A superselection rule for a charge Q restricts measurements to those that commute with Q. Aharonov–Susskind lifting recovers the phase between two charges by measuring the system together with a charged reference. We find how much of that phase a finite reference reveals. At each "Predict", try to answer before reading on.

THE SETTING

Model a Rb Rydberg atom as two levels |g⟩ and |e⟩ with charges q and q+1. The reference is one lossless cavity mode, whose number state |n⟩ has charge n. The charge counts excitations. The constant q drops out of commutators, so we set q = 0 and write

Q = n̂ + |e⟩⟨e|,

with n̂ the photon number. After the first Ramsey zone and a free flight, let the atom be in the state

|χ(φ)⟩ = (|g⟩ + exp(iφ)|e⟩)/√2.

The cavity serves as the second Ramsey zone. Its field is uncorrelated with the atom and has the pure state

|R⟩ = Σ cₙ|n⟩, with cₙ = √pₙ, Σ pₙ = 1 and p₋₁ = 0.

Any phases of the cₙ can be removed by a unitary that is diagonal in n and so commutes with Q.

An allowed measurement outcome is an operator E with 0 ≤ E ≤ 1 and [E, Q] = 0. Its probability P(φ) is the expectation value of E in the joint state. We define the visibility as the swing, max P − min P, and call its largest possible value V.

Predict: what is V if E acts on the atom alone?

Such an E commutes with |e⟩⟨e|, so it is diagonal in g and e. Then P does not depend on φ, and V = 0.

ROUTE A: CHARGE SECTORS AND MATRICES

Step A1. Split the state by total charge.

Predict: which joint states share the charge k?

For k ≥ 1 they are |g,k⟩ and |e,k−1⟩. The sector k = 0 holds the single state |g,0⟩. The part of the joint state in sector k ≥ 1 is

(cₖ|g,k⟩ + exp(iφ) cₖ₋₁|e,k−1⟩)/√2.

Here φ is a phase between states of equal total charge, so the rule permits measuring it.

Step A2. Bound the fringe.

Since E commutes with Q, it has a 2×2 block in each such sector. Call the diagonal entries uₖ and vₖ, and let bₖ = ⟨g,k|E|e,k−1⟩. Adding the sectors gives

P(φ) = constant + Re[exp(iφ) Σ cₖcₖ₋₁bₖ],

so the visibility is 2|Σ cₖcₖ₋₁bₖ|.

Predict: how large can |bₖ| be?

The two eigenvalues of the block differ by √[(uₖ − vₖ)² + 4|bₖ|²]. Both lie between 0 and 1, so |bₖ| ≤ 1/2. The projector onto (|g,k⟩ + |e,k−1⟩)/√2 has bₖ = 1/2. Choose it in every sector k ≥ 1, and give |g,0⟩ the weight 1/2. Then

P(φ) = (1 + V cos φ)/2, with V = Σ √(pₙpₙ₊₁).   (1)

This measurement reaches the bound, so (1) is the optimum.

Step A3. The flat state.

Let pₙ = 1/(N+1) for n = 0, …, N, with N ≥ 1. The sum has N equal terms, and V = N/(N+1).

Step A4. The coherent state.

Here pₙ = exp(−n̄) n̄ⁿ/n!, with mean n̄. Because pₖ₋₁ = pₖk/n̄, equation (1) becomes the Poisson average

V = ⟨√(1 + x)⟩, with x = (k − n̄)/n̄.

Predict: which power of x first lowers V?

The second does, since ⟨x⟩ = 0. With s = √(1 + x), multiplying out confirms that

s = 1 + x/2 − x²/8 + x³/16 − r,
r = (s − 1)⁴(s² + 4s + 5)/16.

As x⁴ = (s − 1)⁴(s + 1)⁴ and s ≥ 0, we have 0 ≤ r ≤ 5x⁴/16. The Poisson moments are ⟨x²⟩ = 1/n̄, ⟨x³⟩ = 1/n̄² and ⟨x⁴⟩ = 3/n̄² + 1/n̄³. Hence, for large n̄,

V = 1 − 1/(8n̄) + O(1/n̄²).

Step A5. The best state on charges 0 to N.

The sum Σ cₙcₙ₊₁ is the quadratic form of a symmetric matrix with 1/2 on both sides of the diagonal and zeros elsewhere. Its maximum over unit vectors is the largest eigenvalue λ of

(cₙ₋₁ + cₙ₊₁)/2 = λcₙ, with c₋₁ = 0 and cₙ = 0 at n = N+1.

Predict: which sequences obey this recurrence and vanish at both ends?

They are sines. With β = π/(N+2), the sequence sin[m(n+1)β] has λ = cos(mβ). The values m = 1, …, N+1 supply all N+1 eigenvalues. The largest belongs to m = 1, whose components are positive and so qualify as amplitudes:

cₙ = √[2/(N+2)] sin[(n+1)β], V = cos[π/(N+2)].

ROUTE B: THE REFERENCE AS A PHASE STANDARD

Step B1. Give the field a phase distribution.

For θ between −π and π, define |θ⟩ = Σ exp(inθ)|n⟩/√(2π). Fourier orthogonality gives ∫|θ⟩⟨θ| dθ = 1, so

w(θ) = |⟨θ|R⟩|² = |Σ cₙ exp(−inθ)|²/(2π)

is a probability density. It is even in θ because the cₙ are real.

Step B2. Compare the atom with that phase.

Pair each field phase θ with the test of whether the atom is in |χ(θ)⟩:

E = ∫ |χ(θ)⟩⟨χ(θ)| ⊗ |θ⟩⟨θ| dθ.

Each atomic factor is a projector, so 0 ≤ E ≤ 1.

Predict: is this E allowed?

Yes. Conjugation by exp(iαQ) shifts θ to θ + α in both factors. An integral over a full period is unchanged by the shift, so [E, Q] = 0.

At given θ the atom passes with probability [1 + cos(φ − θ)]/2. Averaging over w removes the term in sin θ and leaves

P(φ) = (1 + ⟨cos θ⟩ cos φ)/2.

In the integral of w cos θ, the surviving products of amplitudes are those whose indexes differ by one:

⟨cos θ⟩ = ∫ w(θ) cos θ dθ = Σ √(pₙpₙ₊₁).   (2)

The fringe is thus a full-contrast fringe averaged over the phase spread of the reference.

Step B3. Show that no allowed measurement does better.

For any allowed E, the operator A = 2E − 1 has norm at most 1, and the visibility is |⟨g,R|A|e,R⟩|. Take a positive function f, bounded and with bounded reciprocal. Since A commutes with Q, we may write A = √f(Q) A [1/√f(Q)]. The Cauchy–Schwarz inequality, followed by the inequality of arithmetic and geometric means, gives

visibility ≤ [⟨g,R|f(Q)|g,R⟩ + ⟨e,R|1/f(Q)|e,R⟩]/2
= (1/2) Σ [pₖf(k) + pₖ₋₁/f(k)].

Predict: how small can each bracket be made?

Its infimum over f(k) is 2√(pₖpₖ₋₁). Approach this value for the first K brackets and set f = 1 in the rest, whose sum tends to zero as K grows. The bound tends to the sum in (2), so V = ⟨cos θ⟩.

Step B4. The flat state.

Summing the geometric series gives

w(θ) = sin²[(N+1)θ/2] / [2π(N+1) sin²(θ/2)].

The factor 1 − cos θ = 2 sin²(θ/2) cancels the sine in the denominator:

1 − V = ∫ sin²[(N+1)θ/2] dθ / [π(N+1)] = 1/(N+1).

Thus V = N/(N+1).

Step B5. The coherent state.

For large n̄, take the Gaussian limit of the Poisson distribution, cₙ ∝ exp[−(n − n̄)²/(4n̄)]. Replace the sum over n by an integral, and let n and θ run over the real line.

Predict: how does the phase variance scale with n̄?

The Fourier transform gives w ∝ exp(−2n̄θ²), with variance 1/(4n̄). Then ⟨cos θ⟩ = exp[−1/(8n̄)], which is 1 − 1/(8n̄) to first order in 1/n̄.

Step B6. The best state on charges 0 to N.

Both w and w cos θ now contain harmonics of order at most N+1. Put β = π/(N+2) and take the N+2 equally spaced angles θⱼ = (2j+1)β, with j = 0, …, N+1. The sum of exp(imθⱼ) over j vanishes for 0 < |m| ≤ N+1, so both integrals equal finite sums:

1 = 2β Σ w(θⱼ), V = 2β Σ w(θⱼ) cos θⱼ.

Predict: what bounds this weighted mean of cosines?

Modulo 2π, the angles nearest zero are ±β. Therefore V ≤ cos β, with equality if w vanishes at the other N angles. In the variable z = exp(−iθ), the N+2 angles are the roots of 1 + z^(N+2). Dividing out the two roots at ±β leaves

[1 + z^(N+2)]/(1 − 2z cos β + z²) = Σ zⁿ sin[(n+1)β]/sin β,

summed over n = 0, …, N. These coefficients are positive. Once normalised, they are amplitudes that attain V = cos[π/(N+2)].

A CAVITY WITH 10 PHOTONS

For a coherent field with n̄ = 10, the sum (1) gives V = 0.9868, and 1 − 1/(8n̄) gives 0.9875. The flat and sine states are symmetric about N/2, which is therefore their mean photon number.

At most 10 photons (N = 10): flat state 0.9091, sine state 0.9659.
Mean of 10 photons (N = 20): flat state 0.9524, sine state 0.9898.

Predict: why can the coherent field beat the optimum for N = 10?

It has weight above n = 10, so that bound does not apply. At equal mean photon number it lies between the flat state and the sine state.

Compared at equal mean photon number, the coherent state loses less visibility than the flat state throughout the plot of 1 − V against n̄, but it trails the sine state only at the larger means (the flat and sine curves apply where N = 2n̄ is an integer). For large n̄ the flat and coherent losses both fall as 1/n̄, the latter approaching 1/(8n̄), while the loss of the sine state falls as 1/n̄². At a few photons the coherent state beats the sine state, which is optimal for a given largest photon number, not for a given mean.

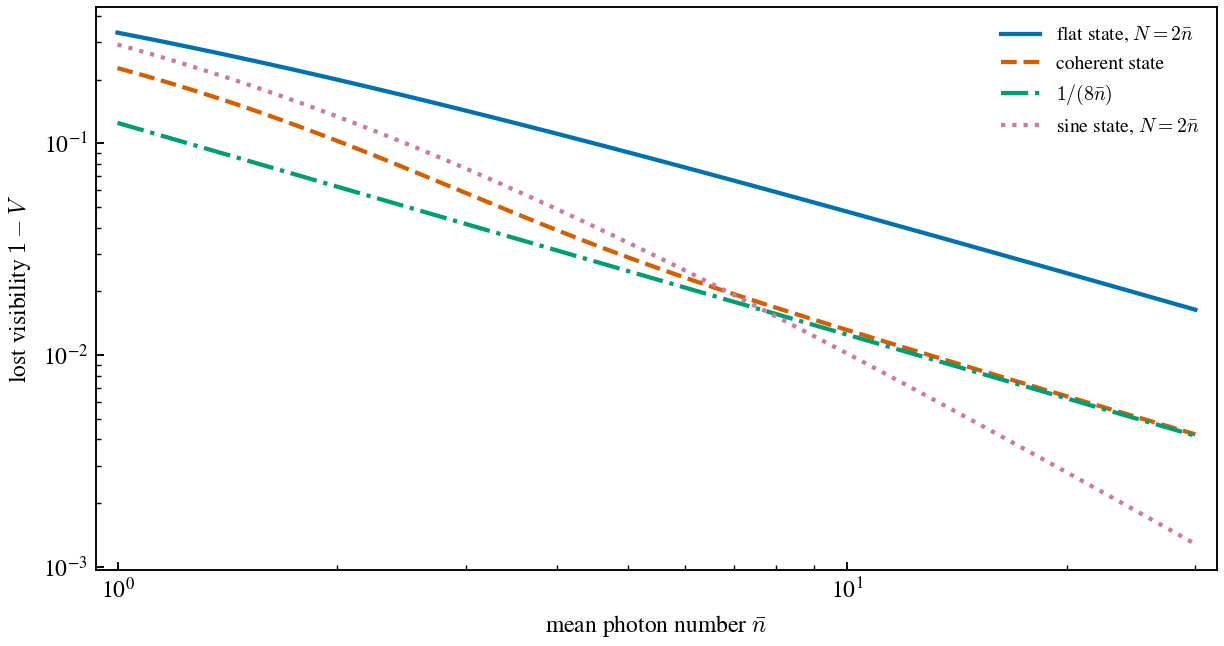

Predict: does a resonant pulse followed by detection of |e⟩ reach V?

Assume a Jaynes–Cummings coupling, with matrix element ħκ√k between |g,k⟩ and |e,k−1⟩, acting for a time t. The amplitude of |e,k−1⟩ becomes

[exp(iφ) cₖ₋₁ cos(κt√k) − i cₖ sin(κt√k)]/√2.

Summing the squared moduli gives P(φ) = constant − (W/2) sin φ, where

W = Σ √(pₖpₖ₋₁) sin(2κt√k).

For the coherent field and the pulse 2κt√n̄ = π/2, the visibility is W = 0.9572. It is below V because the sine equals 1 at k = n̄ and is smaller in the neighbouring sectors.

WHAT EACH ROUTE ASSUMES

Both routes assume one atom, an uncorrelated pure reference, and access to every E that commutes with Q. Both measure visibility by the swing. This choice matters: with a flat reference, the projector of step A2 in a single sector 1 ≤ k ≤ N gives P = (1 + cos φ)/[2(N+1)]. Its ratio (max P − min P)/(max P + min P) is 1, while its swing is 1/(N+1).

Route A uses the rule as block diagonality. It uses no phase variable. Its coherent-state result rests on the Poisson moments and comes with a bounded remainder. For a mixed reference ρ, step A2 holds with ⟨k−1|ρ|k⟩ in place of cₖcₖ₋₁. Matching the phase of each bₖ then gives V = Σ |⟨k−1|ρ|k⟩|. A Poisson mixture of number states therefore has V = 0, although its pₙ are those of the coherent state.

Route B uses the rule as invariance under phase rotations and as commutation with functions of Q. It needs integer charges, so that θ has period 2π, and the completeness of the states |θ⟩. It does not need θ to be measurable under the rule, since the integrated operator E is what must commute with Q. Its coherent-state result takes the Gaussian limit as a further premise. Its flat-state result and its optimum hold for every N ≥ 1.